# Spin density from the spin-free density matrices

## Statement

**Conventions.** Take $n$ orthonormal spatial orbitals $\varphi_p$, the same for both spins. The fermion operators $a^\dagger_{p\sigma}$ and $a_{p\sigma}$ create and remove an electron in orbital $p$ with spin $\sigma=\alpha$ or $\beta$, of projection $m_\sigma=+\tfrac12$ or $-\tfrac12$. Spin is measured in units of $\hbar$. The spin-free one- and two-electron operators are

$$E_{pq}=\sum_\sigma a^\dagger_{p\sigma}a_{q\sigma},\qquad e_{pqrs}=\sum_{\sigma\tau}a^\dagger_{p\sigma}a^\dagger_{r\tau}a_{s\tau}a_{q\sigma}=E_{pq}E_{rs}-\delta_{qr}E_{ps}. \tag{1}$$

The $E_{pq}$ generate the unitary group U($n$), with $[E_{pq},E_{rs}]=\delta_{qr}E_{ps}-\delta_{ps}E_{rq}$, and they commute with the total spin $\hat{\mathbf S}$. The number operator is $\hat N=\sum_pE_{pp}$.

Let $\Psi$ be a normalised eigenstate of $\hat N$, $\hat{\mathbf S}^2$ and $\hat S_z$ with eigenvalues $N$, $S(S+1)$ and $M$, and let $\langle\cdots\rangle$ denote an expectation value in $\Psi$. With $D^\sigma_{pq}=\langle a^\dagger_{p\sigma}a_{q\sigma}\rangle$, the spin-free one-particle density matrix is $D=D^\alpha+D^\beta$, so that $D_{pq}=\langle E_{pq}\rangle$. The spin density matrix is $Q=D^\alpha-D^\beta$, and the spin density in space is $\rho(\mathbf r)=\sum_{pq}Q_{pq}\varphi_p^*(\mathbf r)\varphi_q(\mathbf r)$. The spin-free two-particle density matrix $\langle e_{pqrs}\rangle$ is normalised to $\sum_{pr}\langle e_{pprr}\rangle=N(N-1)$. Two further spin-free matrices are defined by

$$X_{pq}=\sum_r\langle e_{prrq}\rangle,\qquad W=\Big(2-\frac N2\Big)D-X. \tag{2}$$

**Result.** For $S>0$,

$$\boxed{\,D^\alpha_{pq}-D^\beta_{pq}=\frac{M}{S(S+1)}\Big[\Big(2-\frac N2\Big)\langle E_{pq}\rangle-\sum_r\langle e_{prrq}\rangle\Big]\,} \tag{3}$$

or, in short, $Q=MW/[S(S+1)]$. The traces are

$$\operatorname{tr}W=2S(S+1),\qquad \operatorname{tr}Q=2M. \tag{4}$$

For $S=0$, both $Q$ and $W$ vanish.

Since $E_{pq}$ and $e_{pqrs}$ commute with the spin ladder operators, $D$, $X$ and $W$ are the same for all $2S+1$ members of a multiplet. One matrix $W$ therefore fixes the spin density of every member.

## First derivation: a vector operator and the projection theorem

The spin density matrix is the expectation value of the $z$ component of a vector operator. The scalar product of this operator with $\hat{\mathbf S}$ is spin-free, and the projection theorem recovers the component from the scalar product.

### The vector operator

Let $\mathbf s$ be the vector of Pauli matrices divided by two, and define

$$\mathbf T_{pq}=\sum_{\sigma\tau}a^\dagger_{p\sigma}\,\mathbf s_{\sigma\tau}\,a_{q\tau}.$$

Then

$$\hat{\mathbf S}=\sum_r\mathbf T_{rr},\qquad Q_{pq}=2\langle T^z_{pq}\rangle. \tag{5}$$

The commutator of two one-electron operators is the one-electron operator built from the commutator of their matrices. The matrix of $\hat S_j$ is the unit matrix in the orbital indices times $s_j$, and $[s_j,s_k]=\mathrm i\,\epsilon_{jkl}s_l$, where repeated Cartesian indices are summed. Hence $\mathbf V=\mathbf T_{pq}$ satisfies

$$[\hat S_j,V_k]=\mathrm i\,\epsilon_{jkl}V_l, \tag{6}$$

which is the definition of a vector operator with respect to spin.

### The scalar product with the total spin

The completeness relation of the Pauli matrices reads

$$\mathbf s_{\sigma\tau}\cdot\mathbf s_{\mu\nu}=\tfrac12\delta_{\sigma\nu}\delta_{\tau\mu}-\tfrac14\delta_{\sigma\tau}\delta_{\mu\nu}.$$

Inserting it into $\mathbf T_{pq}\cdot\sum_r\mathbf T_{rr}$ gives

$$\mathbf T_{pq}\cdot\hat{\mathbf S}=\frac12\sum_r\sum_{\sigma\tau}a^\dagger_{p\sigma}a_{q\tau}a^\dagger_{r\tau}a_{r\sigma}-\frac14E_{pq}\hat N.$$

The first term is brought to normal order with $a_{q\tau}a^\dagger_{r\tau}=\delta_{qr}-a^\dagger_{r\tau}a_{q\tau}$. The Kronecker delta is summed over two values of $\tau$ and yields $2E_{pq}$. The remaining string $a^\dagger_{p\sigma}a^\dagger_{r\tau}a_{q\tau}a_{r\sigma}$, summed over both spins, is $e_{prrq}$ by (1). Therefore

$$2\,\mathbf T_{pq}\cdot\hat{\mathbf S}=E_{pq}\Big(2-\frac{\hat N}{2}\Big)-\sum_re_{prrq}. \tag{7}$$

No state has been used, so (7) is an operator identity on the whole Fock space. In a state of $N$ electrons it gives $2\langle\mathbf T_{pq}\cdot\hat{\mathbf S}\rangle=W_{pq}$.

### The projection theorem

Let $\mathbf V$ be any operator obeying (6). Then

$$[\hat{\mathbf S}^2,V_k]=\mathrm i\,\epsilon_{jkl}\big(\hat S_jV_l+V_l\hat S_j\big).$$

Moving $\hat S_j$ to the right with (6) and using $\epsilon_{jkl}\epsilon_{jlm}=-2\delta_{km}$ turns this into

$$[\hat{\mathbf S}^2,\mathbf V]=2\mathbf V+2\mathrm i\,\mathbf V\times\hat{\mathbf S}. \tag{8}$$

The left side has zero expectation value in an eigenstate of $\hat{\mathbf S}^2$, so

$$\langle\mathbf V\times\hat{\mathbf S}\rangle=\mathrm i\langle\mathbf V\rangle. \tag{9}$$

The cross product of two vector operators is again a vector operator. Equation (9) thus applies with $\mathbf V\times\hat{\mathbf S}$ in place of $\mathbf V$, and using it twice gives

$$\big\langle(\mathbf V\times\hat{\mathbf S})\times\hat{\mathbf S}\big\rangle=-\langle\mathbf V\rangle.$$

The double product can also be expanded directly, with the order of the factors kept. Its $k$ component is $V_j\hat S_k\hat S_j-V_k\hat{\mathbf S}^2$. With $\hat S_k\hat S_j=\hat S_j\hat S_k+\mathrm i\,\epsilon_{kjl}\hat S_l$ this becomes

$$(\mathbf V\times\hat{\mathbf S})\times\hat{\mathbf S}=(\mathbf V\cdot\hat{\mathbf S})\,\hat{\mathbf S}+\mathrm i\,\mathbf V\times\hat{\mathbf S}-\mathbf V\,\hat{\mathbf S}^2. \tag{10}$$

In the expectation value of (10), the left side and the middle term on the right both equal $-\langle\mathbf V\rangle$ and cancel. What remains is the projection theorem,

$$S(S+1)\langle\mathbf V\rangle=\big\langle(\mathbf V\cdot\hat{\mathbf S})\,\hat{\mathbf S}\big\rangle. \tag{11}$$

### Conclusion of the first route

Take the $z$ component of (11) with $\mathbf V=2\mathbf T_{pq}$. The operator $\hat S_z$ stands on the right and gives the factor $M$. By (5) and (7),

$$S(S+1)\,Q_{pq}=2M\langle\mathbf T_{pq}\cdot\hat{\mathbf S}\rangle=M\,W_{pq},$$

and division by $S(S+1)$ gives (3). Setting $p=q$ and summing gives $\operatorname{tr}W=2\langle\hat{\mathbf S}^2\rangle$, which proves (4). For $S=0$ every component of $\hat{\mathbf S}$ annihilates $\Psi$. Then (7) gives $W=0$ and (9) gives $Q=0$.

## Second derivation: parent states and the Casimir operator of U(n)

Removing one electron from $\Psi$ leads to parent states of spin $S-\tfrac12$ or $S+\tfrac12$. Each of the two classes defines one matrix in orbital space. The matrices $D$, $Q$ and $X$ turn out to be linear combinations of these two, so a linear relation connects them. Throughout this derivation $S>0$.

### Resolution into parents

Choose an orthonormal basis $|\kappa S'M'\rangle$ of the $(N-1)$-electron space, arranged in spin multiplets, where $\kappa$ distinguishes multiplets of equal $S'$. The pair $a^\dagger_{p\alpha},a^\dagger_{p\beta}$ is a tensor operator of rank $\tfrac12$ with respect to spin. The Wigner–Eckart theorem gives

$$\langle\Psi|a^\dagger_{p\sigma}|\kappa S'M'\rangle=\langle S'M';\tfrac12m_\sigma|SM\rangle\,A_p^{\kappa S'},$$

where the amplitude $A_p^{\kappa S'}$ does not depend on $\sigma$, $M'$ or $M$. The Clebsch–Gordan coefficient vanishes unless $S'=S\pm\tfrac12$ and $M'=M-m_\sigma$. Its squares are:

| Parent spin | $\sigma=\alpha$ | $\sigma=\beta$ |
|---|---|---|
| $S'=S-\tfrac12$ | $\dfrac{S+M}{2S}$ | $\dfrac{S-M}{2S}$ |
| $S'=S+\tfrac12$ | $\dfrac{S+1-M}{2S+2}$ | $\dfrac{S+1+M}{2S+2}$ |

Define the parent matrices

$$R^\pm_{pq}=\sum_\kappa A_p^{\kappa,S\pm1/2}\big(A_q^{\kappa,S\pm1/2}\big)^*. \tag{12}$$

A class without states has a zero matrix. Insert the complete parent basis between the two operators of $\langle a^\dagger_{p\sigma}a_{q\sigma}\rangle$. Then $D^\sigma$ is the sum of $R^-$ and $R^+$, weighted with the entries of column $\sigma$ of the table. The two entries of each row add up to one, and their differences are $M/S$ and $-M/(S+1)$. Hence

$$D=R^-+R^+,\qquad Q=\frac MS\,R^--\frac{M}{S+1}\,R^+. \tag{13}$$

### Eigenvalues of the Casimir operator

The quadratic Casimir operator of U($n$),

$$\hat C=\sum_{pr}E_{pr}E_{rp},$$

commutes with all generators. By the duality between U($n$) and the spin group on fermion Fock space, the $N$-electron states of given $S$ and $M$ carry one irreducible representation of U($n$). Its Young diagram has two columns, of lengths

$$u=\frac N2+S,\qquad v=\frac N2-S.$$

The highest weight $(\lambda_1,\dots,\lambda_n)$ accordingly consists of $v$ entries 2, then $u-v$ entries 1, then zeros.

By Schur's lemma $\hat C$ is a number $c(u,v)$ in this representation, and it can be evaluated on the highest-weight vector. On that vector $E_{pp}$ gives $\lambda_p$, and $E_{pr}$ gives zero for $p<r$. Each pair $p<r$ then contributes $[E_{pr},E_{rp}]=E_{pp}-E_{rr}$, so

$$c=\sum_p\lambda_p^2+\sum_{p<r}(\lambda_p-\lambda_r)=\sum_p\lambda_p(\lambda_p+n+1-2p).$$

For the two-column weight,

$$c(u,v)=\sum_{p=1}^{v}2(n+3-2p)+\sum_{p=v+1}^{u}(n+2-2p)=n(u+v)-u(u-1)-v(v-3). \tag{14}$$

A parent of spin $S-\tfrac12$ has the column lengths $(u-1,v)$, and a parent of spin $S+\tfrac12$ has $(u,v-1)$. Call their eigenvalues $c_-$ and $c_+$. From (14),

$$c-c_-=n-2(u-1),\qquad c-c_+=n-2(v-2). \tag{15}$$

### The contraction as a commutator

The anticommutation rules give $[a_{q\sigma},E_{pr}]=\delta_{qp}a_{r\sigma}$. Applying this to both factors of $\hat C$,

$$[a_{q\sigma},\hat C]=\sum_r\big(a_{r\sigma}E_{rq}+E_{rq}a_{r\sigma}\big)=2\sum_rE_{rq}a_{r\sigma}+n\,a_{q\sigma}.$$

The last step uses $a_{r\sigma}E_{rq}=E_{rq}a_{r\sigma}+a_{q\sigma}$ for each of the $n$ values of $r$. Multiply from the left by $a^\dagger_{p\sigma}$ and sum over $\sigma$. Since $\sum_\sigma a^\dagger_{p\sigma}E_{rq}a_{r\sigma}=e_{prrq}$ by (1),

$$\sum_\sigma a^\dagger_{p\sigma}\big(a_{q\sigma}\hat C-\hat Ca_{q\sigma}\big)=2\sum_re_{prrq}+nE_{pq}. \tag{16}$$

Now take the expectation value. In the first term on the left, $\hat C$ acts on $\Psi$ and gives $c$. In the second it acts on the parents, and inserting their basis gives $c_-R^-+c_+R^+$. Thus

$$2X+nD=(c-c_-)R^-+(c-c_+)R^+.$$

With (15) and $D=R^-+R^+$, the number of orbitals cancels:

$$X=(1-u)R^-+(2-v)R^+. \tag{17}$$

### Conclusion of the second route

Insert (17) and $D=R^-+R^+$ into the definition (2). The coefficient of $R^-$ is $1-N/2+u=S+1$, and that of $R^+$ is $v-N/2=-S$. Therefore

$$W=(S+1)R^--S\,R^+. \tag{18}$$

Multiplied by $M/[S(S+1)]$, the right side becomes the expression for $Q$ in (13). This proves (3).

For the trace, (1) gives $\sum_{pr}e_{prrp}=\hat C-n\hat N$. By (14),

$$\operatorname{tr}X=-u(u-1)-v(v-3)=2N-\frac{N^2}{2}-2S(S+1).$$

Together with $\operatorname{tr}D=N$, this gives (4).

## What each route assumes

**Premises of both.** The orbitals are orthonormal and common to both spins, the operators obey the fermion anticommutation rules, and the sum over $r$ covers all $n$ orbitals. The state has definite $N$, $S$ and $M$, and the division in (3) needs $S>0$. The orbitals and the state may be complex. No Hamiltonian enters, so $\Psi$ need not be an energy eigenstate.

The premise of definite $S$ cannot be dropped. The determinant $a^\dagger_{1\alpha}a^\dagger_{2\beta}|\mathrm{vac}\rangle$, a superposition of a singlet and a triplet, has $M=0$. The right side of (3) would vanish for any positive $S$ assigned to it, whereas $Q_{11}=1$ and $Q_{22}=-1$.

**The first route** uses the completeness relation of the Pauli matrices and the commutator (6). It stays within the $N$-electron space and needs neither coupling coefficients nor representations of U($n$). The state enters through $\hat{\mathbf S}^2$, which must have the same eigenvalue on the bra and the ket, and through $\hat N$ and $\hat S_z$ acting on the ket. The proof therefore carries over to two different states with the same $N$, $S$ and $M$: equation (3) also holds for transition density matrices between them.

**The second route** uses the completeness of the $(N-1)$-electron basis, the Wigner–Eckart theorem for rank $\tfrac12$, and the duality that assigns a two-column diagram to each $N$ and $S$. It uses neither the identity (7) nor the projection theorem. It also yields the parent matrices themselves, since (13) and (18) can be solved for them:

$$R^-=\frac{SD+W}{2S+1},\qquad R^+=\frac{(S+1)D-W}{2S+1}.$$

By (12), both are positive semidefinite. For $M\ge0$, equation (13) shows that $(M/S)D-Q$ is a non-negative multiple of $R^+$ and that $Q+MD/(S+1)$ is a non-negative multiple of $R^-$. In the sense of Hermitian matrices,

$$-\frac{M}{S+1}\,D\;\le\;Q\;\le\;\frac MS\,D. \tag{19}$$

## Application to the $^4S$ ground state of the nitrogen atom

### Removing a closed shell

Let orbital $r$ be doubly occupied in every determinant of $\Psi$. Then $D^\sigma_{rq}=\delta_{rq}$ for both spins, so row and column $r$ of $Q$ vanish. For $p,q\ne r$ one has $E_{rq}\Psi=0$, and (1) gives $\langle e_{prrq}\rangle=-D_{pq}$. This term adds $D_{pq}$ to $W_{pq}$, while the two electrons subtract $D_{pq}$ through $-N/2$. The orbital can thus be omitted from the sum if its electrons are omitted from $N$.

For nitrogen, take the $1s$ shell as closed in this sense. There remain $N=5$ electrons with $S=\tfrac32$, and

$$W=-\tfrac12D-X,\qquad Q=\frac{4M}{15}\,W. \tag{20}$$

### A two-configuration model

Use real orbitals $2s$, $3s$ and three $2p$. Let $|\tfrac32\rangle$ be the determinant with one $\alpha$ electron in each $2p$ orbital, and let $|\tfrac12\rangle=\hat S_-|\tfrac32\rangle/\sqrt3$, where $\hat S_\pm=\hat S_x\pm\mathrm i\hat S_y$. The spatial part of this quartet is the antisymmetrised product of the three $2p$ orbitals, which is invariant under rotations. Triplet pairs of projection 1 and 0 in the $s$ orbitals are created by

$$B_1^\dagger=a^\dagger_{3s\alpha}a^\dagger_{2s\alpha},\qquad B_0^\dagger=\frac{1}{\sqrt2}\big(a^\dagger_{3s\alpha}a^\dagger_{2s\beta}+a^\dagger_{3s\beta}a^\dagger_{2s\alpha}\big).$$

The two functions

$$\Phi_0=a^\dagger_{2s\alpha}a^\dagger_{2s\beta}|\tfrac32\rangle,\qquad \Phi_1=\sqrt{\tfrac35}\,B_0^\dagger|\tfrac32\rangle-\sqrt{\tfrac25}\,B_1^\dagger|\tfrac12\rangle$$

have $M=\tfrac32$, are annihilated by $\hat S_+$ and have no orbital angular momentum. Both are therefore $^4S$ states. The model state is

$$\Psi=\sqrt{1-w}\,\Phi_0+\sqrt w\,\Phi_1,$$

with an assumed weight $w$ = 0.02 and an assumed positive relative sign. Results that depend on these choices belong to the model.

### The spin-free matrices

The operators $e_{prrp}$ conserve every orbital occupation $n_p$, so they do not couple $\Phi_0$ to $\Phi_1$. For $r=p$ the operator equals $n_p(n_p-1)$. For $r\ne p$,

$$e_{prrp}=-\sum_{\sigma\tau}a^\dagger_{p\sigma}a_{p\tau}\,a^\dagger_{r\tau}a_{r\sigma}.$$

This is zero if either orbital is empty. If one orbital is full, it is minus the occupation of the other. If both are singly occupied, it is minus the spin exchange operator $\tfrac12+2\,\mathbf s_p\cdot\mathbf s_r$, where $\mathbf s_p$ is the spin of the electron in orbital $p$. The exchange operator equals 1 for a triplet pair.

In $\Phi_0$ these rules give $X_{2s,2s}=2-3=-1$ and, for each $2p$ orbital, $X_{2p,2p}=-1-2=-3$.

In $\Phi_1$, spins 1 and $\tfrac32$ are coupled to $\tfrac32$, so their scalar product is $-1$. Six equivalent $s$–$p$ pairs share this value, and each has the mean exchange $\tfrac12-\tfrac13=\tfrac16$. Hence $X_{2s,2s}=X_{3s,3s}=-1-\tfrac36=-\tfrac32$ and $X_{2p,2p}=-2-\tfrac26=-\tfrac73$.

The two configurations differ by one electron moved from $2s$ to $3s$, so all off-diagonal elements vanish except those between these two orbitals. Consider $e_{3s,r,r,2s}\Phi_0$. The term $r=3s$ is zero. The term $r=2s$ is $E_{3s,2s}\Phi_0$, whose $s$ pair is a singlet. It is orthogonal to $\Phi_1$, which also shows that $D_{3s,2s}=0$. The three $2p$ terms add up to

$$-3\,a^\dagger_{3s\alpha}a^\dagger_{2s\beta}|\tfrac32\rangle+\sqrt3\,B_1^\dagger|\tfrac12\rangle,$$

whose overlap with $\Phi_1$ is $-3\sqrt{3/10}-\sqrt{6/5}=-\sqrt{15/2}$.

With the abbreviation $y=\sqrt{15\,w(1-w)/2}$, equation (20) gives the following elements. The last two columns are for the assumed weight.

| Element | $D$ | $X$ | $W$ | $Q$ for $M=\tfrac32$ | $Q$ for $M=\tfrac12$ |
|---|---|---|---|---|---|
| $2s,2s$ | $2-w$ | $-1-\tfrac12w$ | $w$ | 0.0080 | 0.0027 |
| $3s,3s$ | $w$ | $-\tfrac32w$ | $w$ | 0.0080 | 0.0027 |
| $2p,2p$ (each) | $1$ | $-3+\tfrac23w$ | $\tfrac52-\tfrac23w$ | 0.9947 | 0.3316 |
| $3s,2s$ | $0$ | $-y$ | $y$ | 0.1534 | 0.0511 |

The trace of $W$ is $2w+3\big(\tfrac52-\tfrac23w\big)=\tfrac{15}{2}$ for every $w$, in agreement with (4).

### Comparison with a direct count

For $M=\tfrac32$ the spins can be counted in the wave function. The $B_1^\dagger$ term has weight $\tfrac25w$ in $\Psi$. It carries an excess of one $\alpha$ electron in each $s$ orbital and of $\tfrac13$ in each $2p$ orbital. The other terms carry no excess in the $s$ orbitals and an excess of one in each $2p$ orbital. Thus $Q_{2s,2s}=Q_{3s,3s}=\tfrac25w$ and $Q_{2p,2p}=1-\tfrac{4}{15}w$. Further, $2T^z_{3s,2s}\Phi_0=\sqrt2\,B_0^\dagger|\tfrac32\rangle$ gives $Q_{3s,2s}=\sqrt{6w(1-w)/5}$. All four values equal $\tfrac25W$, as (20) requires.

### Spin polarisation of the $s$ shell

The $s$ block of $Q$ has the eigenvalues $(4M/15)(w\pm y)$. For $M=\tfrac32$ and the assumed weight they are 0.161 and −0.145. One combination of $2s$ and $3s$ therefore holds an excess of $\beta$ spin although $M=S$, within the bounds (19).

The two eigenvalues move away from zero in opposite directions as $\sqrt w$, while the diagonal elements $Q_{2s,2s}=Q_{3s,3s}=\tfrac25w$ grow only linearly. The figure shows the eigenvalues $q_\pm=\tfrac25(w\pm y)$ and the diagonal element for $M=\tfrac32$ over the whole range of $w$. The lower eigenvalue is negative, so that the excess of $\beta$ spin persists, for all nonzero weights below $w$ = 0.88.

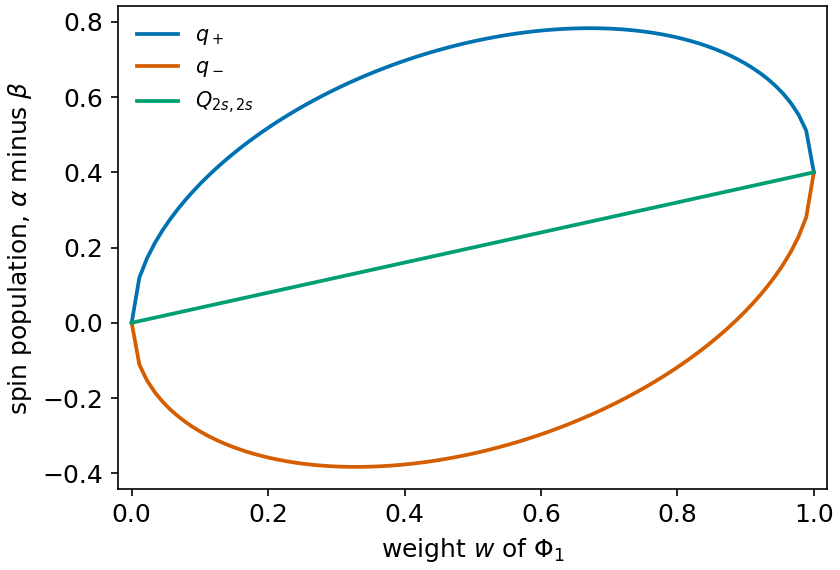

The $2p$ orbitals vanish at the nucleus, so the spin density there is

$$\rho(0)=\frac{4M}{15}\Big\{w\big[\varphi_{2s}(0)^2+\varphi_{3s}(0)^2\big]+\sqrt{30\,w(1-w)}\;\varphi_{2s}(0)\,\varphi_{3s}(0)\Big\}.$$

It is zero for the single configuration $w=0$. For small $w$ its cross term is of order $\sqrt w$, whereas $D$ changes at order $w$. Since $D_{3s,2s}=0$, this cross term comes entirely from the two-particle contraction $X$ in (3).